A Hanle-type peak, the change in a contact's voltage as a transverse field makes spins precess, has a half-width $\omega_{1/2}$ whose inverse is often quoted as a spin lifetime. Here the peak comes from a single localized level in the tunnel barrier, treated with a rate-equation model without exchange or local fields. The two samples differ only in a parameter not given on the plot: $\tau_s$, the spin relaxation time on the level. The shape of each curve gives it away.

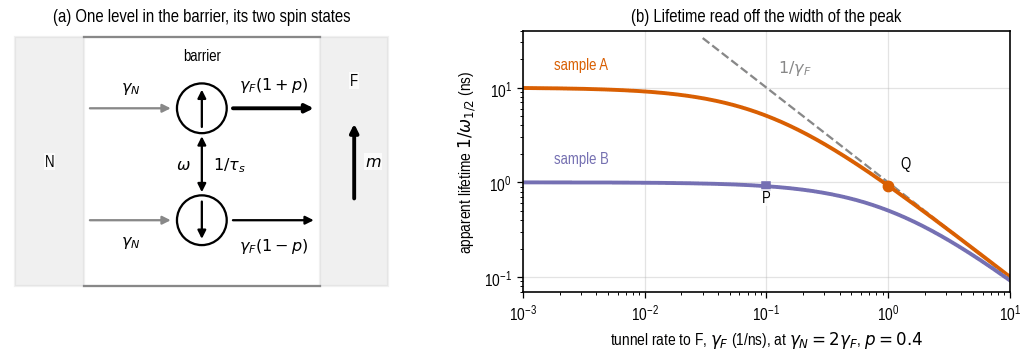

**1. Name the two limits.** A spin on the level is lost by tunnelling to the ferromagnet F at mean rate $\gamma_F$, or by relaxation. The rates add, so to within 2% here

$$\frac{1}{\omega_{1/2}} \approx \frac{1}{\gamma_F + 1/\tau_s}.$$

A flat stretch in (b) means relaxation dominates, and its height is $\tau_s$. A stretch along the dashed line means tunnelling dominates.

**2. Read the plateau, then check it at the bend.** Sample B levels off at 1 ns. It should fall to half that height where $\gamma_F = 1/\tau_s$, and it does pass 0.5 ns at 1/ns. Do the same for sample A: the plateau height times the rate at half height should again be 1.

**3. Ask where a single point is informative.** P and Q lie at almost the same height, so their peaks are equally wide. Solve for the hidden rate, $1/\tau_s \approx \omega_{1/2} - \gamma_F$, and see what a small reading error does:

| height read | $\tau_s$ from P | $\tau_s$ from Q |
|---|---|---|
| 0.90 ns | 0.99 ns | 9 ns |
| 0.95 ns | 1.05 ns | 19 ns |

At Q two nearly equal rates are subtracted, so the result is hardly constrained. The left end of the orange curve settles it.

**4. Carry it over to data.** Vary the barrier thickness and follow the width until it stops changing. Before calling that plateau $\tau_s$, rule out static local fields and spin accumulation in the semiconductor, since either can also give a constant width.